\section*{Conventions}

A row is a line of equally spaced sites. Each site carries one ligand or none, and at $t=0$ all sites are full. A ligand leaves at rate $k/2$ for every nearest neighbour that still carries a ligand: rate $k$ with two such neighbours, $k/2$ with one, zero with none. An emptied site stays empty of the original ligand, and ligands do not move. ``Empty'' includes a site that now holds the product of the exchange; this product does not assist removal.

The row is infinite unless a length $N$ is stated. $P_n(t)$ is the probability that $n$ given consecutive sites all carry ligands. By translational symmetry it does not depend on where the run lies. The remaining fraction is $\theta=P_1$.

\section*{Problem 1: Loss rate of the coverage}

Express $d\theta/dt$ through $P_2$.

\textbf{Solution.} A given site loses its ligand through its left neighbour at rate $k/2$ if both sites are full, which has probability $P_2$. The right neighbour contributes the same amount. Hence
\begin{equation}
\frac{d\theta}{dt}=-\frac{k}{2}P_2-\frac{k}{2}P_2=-kP_2 .
\end{equation}
Removal is driven by full pairs, and each event takes one ligand. The equation is not closed, because $P_2$ is a second unknown.

\section*{Problem 2: Equations for full runs}

Find $dP_n/dt$ for every $n\ge 1$.

\textbf{Solution.} A full run can be destroyed but not created. Two kinds of pair destroy it.

\emph{Inner pairs.} The run contains $n-1$ neighbouring pairs. In each pair either member can leave with the help of the other, at rate $k/2$ each. The sum is $(n-1)k$.

\emph{Outer neighbours.} The leftmost ligand can also leave with the help of the site just outside the run. This requires $n+1$ full sites in a line and contributes $(k/2)P_{n+1}$. The right end contributes the same.

Together,
\begin{equation}
\frac{dP_n}{dt}=-(n-1)k\,P_n-k\,P_{n+1},\qquad P_n(0)=1 .
\end{equation}
For $n=1$ this is the result of Problem 1.

\section*{Problem 3: Solution of the hierarchy}

Solve these equations, allowing $k$ to vary with time.

\textbf{Solution.} Introduce the dimensionless dose
\begin{equation}
x(t)=\int_0^t k(t')\,dt' ,
\end{equation}
which is $kt$ for constant $k$. As functions of $x$ the probabilities obey
\begin{equation}
\frac{dP_n}{dx}=-(n-1)P_n-P_{n+1}.
\end{equation}
The first term suggests the trial form $P_n=e^{-(n-1)x}\theta(x)$. Insertion gives
\begin{equation}
-(n-1)P_n+e^{-(n-1)x}\frac{d\theta}{dx}=-(n-1)P_n-e^{-nx}\theta .
\end{equation}
The factor $e^{-(n-1)x}$ cancels, and one equation remains for all $n$:
\begin{equation}
\frac{d\theta}{dx}=-e^{-x}\theta .
\end{equation}
With $\theta(0)=1$, integration of $d\ln\theta=-e^{-x}dx$ yields
\begin{equation}
\theta=\exp\!\left[-(1-e^{-x})\right],\qquad P_n=e^{-(n-1)x}\,\theta .
\end{equation}

\emph{Uniqueness.} Let $D_n$ be the difference between the true $P_n$ and this solution. Both lie between 0 and 1, so $|D_n|\le 1$, and $D_n(0)=0$. The linear equation for $D_n$ integrates to
\begin{equation}
D_n(x)=-\int_0^x e^{-(n-1)(x-y)}D_{n+1}(y)\,dy .
\end{equation}
Therefore $|D_n(x)|\le\int_0^x|D_{n+1}(y)|\,dy$. Repeating the step $m$ times gives $|D_n(x)|\le x^m/m!$, which tends to zero as $m\to\infty$. Hence $D_n=0$.

\emph{Reading.} The ratio $P_{n+1}/P_n=e^{-x}$ is the probability that the next site is full, given a full run of $n$ sites. It does not depend on $n$.

\section*{Problem 4: Unlimited dose}

(a) Find the surviving fraction for $x\to\infty$. (b) Find the share of surviving ligands that have no ligand neighbour at dose $x$. (c) Find the dose at which $\theta$ exceeds its limit by a relative amount $\delta$.

\textbf{Solution.} (a) Since $e^{-x}\to0$,
\begin{equation}
\theta_\infty=e^{-1},
\end{equation}
which is 0.368. The pair probability $P_2=e^{-x}\theta$ vanishes, so removal stops although ligands remain.

(b) Inclusion and exclusion of the two neighbours give
\begin{equation}
P(\text{empty, full, empty})=P_1-2P_2+P_3=\theta\,(1-e^{-x})^2 .
\end{equation}
The share is $(1-e^{-x})^2$. It grows from 0 to 1: in the final state every survivor is isolated.

(c) Setting $\theta=(1+\delta)/e$ gives $e^{-x}=\ln(1+\delta)$, hence
\begin{equation}
x_\delta=-\ln\ln(1+\delta),\qquad 0<\delta<e-1 .
\end{equation}

\section*{Problem 5: What the neighbour correlation does}

Replace $P_2$ by $\theta^2$, as if neighbouring sites were independent. Compare the outcome with Problem 3.

\textbf{Solution.} The closed equation is $d\theta_u/dx=-\theta_u^2$ with $\theta_u(0)=1$, so
\begin{equation}
\theta_u=\frac{1}{1+x}\;\longrightarrow\;0 .
\end{equation}
The residue has disappeared. To compare at finite dose, use $e^x>1+x$ for $x>0$. This gives $1/(1+x)>e^{-x}$, and integration from 0 to $x$ gives
\begin{equation}
\ln(1+x)>1-e^{-x}\quad\Rightarrow\quad \theta_u<\theta .
\end{equation}
The cause is visible in the conditional occupation. Next to a surviving ligand a site is full with probability $e^{-x}$, whereas an arbitrary site is full with probability $\theta$. Because $x>1-e^{-x}$ for $x>0$, $e^{-x}<\theta$. Survivors sit beside sites that are emptier than average, and the independent-site closure misses this protection.

The exact remaining fraction $\theta$ is compared with the independent-site result $\theta_u$ as a function of the dose $x$, for an infinite row that is full at the start. The two curves start together, but $\theta$ levels off at $1/e$, while $\theta_u$ crosses this value at $x=$ 1.72 and keeps falling.

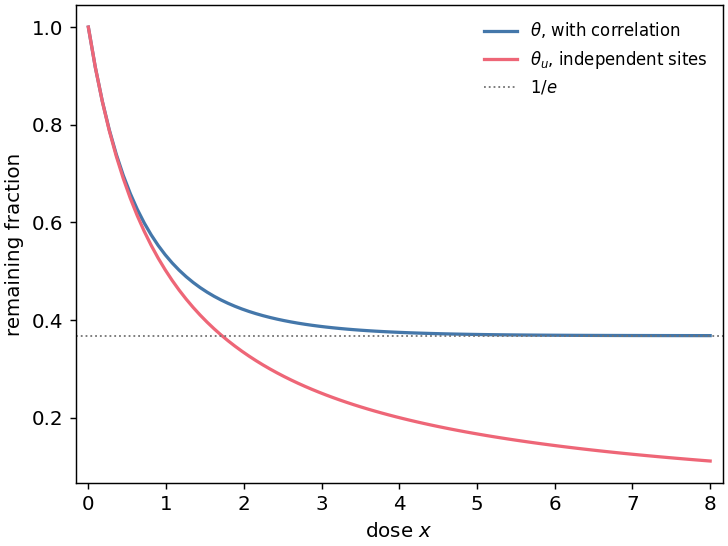

\section*{Problem 6: Finite rows by counting}

A row of $N$ sites has no ligands beyond its ends. Find the mean number $S_N$ of ligands left after unlimited dose, and recover $1/e$ without the run equations.

\textbf{Solution.} Clearly $S_0=0$ and $S_1=1$. For $N\ge2$ an end ligand leaves at rate $k/2$ and an inner one at rate $k$; the total is $(N-1)k$. The first ligand to leave is thus a given end ligand with probability $1/[2(N-1)]$ and a given inner ligand with probability $1/(N-1)$.

If site $i$ empties first, full segments of $i-1$ and $N-i$ sites remain. No ligand pair spans the gap, so each segment evolves as a separate row. Averaging over $i$,
\begin{equation}
(N-1)S_N=2\sum_{j=1}^{N-2}S_j+S_{N-1}.
\end{equation}
Subtracting this from the same equation for $N+1$ gives
\begin{equation}
N\,(S_{N+1}-S_N)=S_{N-1}.
\end{equation}
It also holds for $N=1$, since $S_2=S_1$ and $S_0=0$.

Let $d_N=S_{N+1}-S_N$, so $Nd_N=S_{N-1}$. Subtract $(N-1)d_{N-1}=S_{N-2}$ for $N\ge2$:
\begin{equation}
N(d_N-d_{N-1})=-(d_{N-1}-d_{N-2}).
\end{equation}
The start values $d_0=1$ and $d_1=0$ lead to $d_N-d_{N-1}=(-1)^N/N!$, and therefore
\begin{equation}
d_N=\sum_{m=0}^{N}\frac{(-1)^m}{m!},\qquad
S_N=(N+1)\sum_{m=0}^{N+1}\frac{(-1)^m}{m!}.
\end{equation}
Check: three sites give $S_3=3/2$. Directly, the middle ligand leaves first with probability $1/2$ and two survive; otherwise a pair is left and one survives.

The sum is a truncated series for $e^{-1}$. Its remainder is smaller than the first omitted term, so
\begin{equation}
\left|S_N-\frac{N+1}{e}\right|<\frac{N+1}{(N+2)!},\qquad
\frac{S_N}{N}\to\frac1e .
\end{equation}
This agrees with Problem 4. The leading end effect is a relative increase of $1/N$ in the surviving fraction.

\section*{Problem 7: Dose delivered by an ammonia pulse}

Model rows on silicon nitride carry chlorine bound to silicon. Ammonia exchanges it by
\begin{equation}
\mathrm{Si{-}Cl+NH_3\longrightarrow Si{-}NH_2+HCl}.
\end{equation}
The model assumes that this step needs a neighbouring chlorine ligand, with the rates stated at the start. Rows do not influence one another, and HCl is swept away without restoring Si--Cl. The ammonia pressure is 1 Pa and the temperature of gas and surface is 700 K. The assumed initial chlorine density is 2 nm$^{-2}$. An ammonia molecule that strikes the area of one chlorine site with two chlorine neighbours removes that chlorine with an assumed probability $s=$ 0.0001; with one chlorine neighbour the probability is $s/2$. Find $k$ and the time after which $\theta$ lies within a relative excess $\delta=$ 0.01 of its limit.

\textbf{Solution.} For an ideal gas with Maxwellian velocities the flux onto a surface is $p/\sqrt{2\pi m k_BT}$, with $m=$ 17.031 amu for ammonia. One site occupies the area $1/\sigma_0$, where $\sigma_0$ is the initial chlorine density. Thus
\begin{equation}
k=\frac{s\,p}{\sigma_0\sqrt{2\pi m k_BT}} ,
\end{equation}
which is 1.21 s$^{-1}$ in this model. From Problem 4,
\begin{equation}
t_\delta=\frac{x_\delta}{k}=-\frac{\ln\ln(1+\delta)}{k},
\end{equation}
or 3.82 s. At fixed temperature, doubling the pressure doubles $k$ and halves this time.

\section*{Problem 8: Persistent chlorine on the nitride rows}

For the model of Problem 7, find (a) the remaining chlorine fraction after three pulse lengths, (b) the effect of repeating the middle pulse, (c) the chlorine density left by unlimited ammonia dose, and (d) the number left on a row of 20 sites.

\textbf{Solution.} (a) Use $x=kt$ in $\theta=\exp[-(1-e^{-x})]$. The last two columns give the share of isolated survivors and the independent-site result of Problem 5.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $kt$ & $\theta$ & isolated share & $\theta_u$ \\ \hline
1 & 1.21 & 0.496 & 0.491 & 0.453 \\
3 & 3.62 & 0.378 & 0.947 & 0.216 \\
10 & 12.1 & 0.368 & 1.0000 & 0.0765
\end{tabular}
\end{center}

(b) Between pulses $k=0$ and the ligands stay in place, so doses add. A second pulse of 3 s doubles $x$ and lowers the remaining fraction from 0.378 to 0.368. Splitting a given total dose into pulses changes nothing.

(c) On long rows the final density is
\begin{equation}
\sigma_\infty=\frac{\sigma_0}{e},
\end{equation}
which is 0.736 nm$^{-2}$. Neither $k$ nor $s$ enters. Within the model, a higher pressure or a longer exposure reaches this residue but cannot reduce it: each remaining chlorine ligand has lost both of the neighbours that could assist its removal.

(d) Problem 6 gives a mean of 7.73 chlorine ligands per row, a fraction of 0.386. The long-row value is 0.368; the excess comes from the row ends.

For long, initially full rows with neighbour-assisted removal, the complete result is
\begin{equation}
\theta(t)=\exp\!\left[-(1-e^{-kt})\right],\qquad \theta(\infty)=\frac1e .
\end{equation}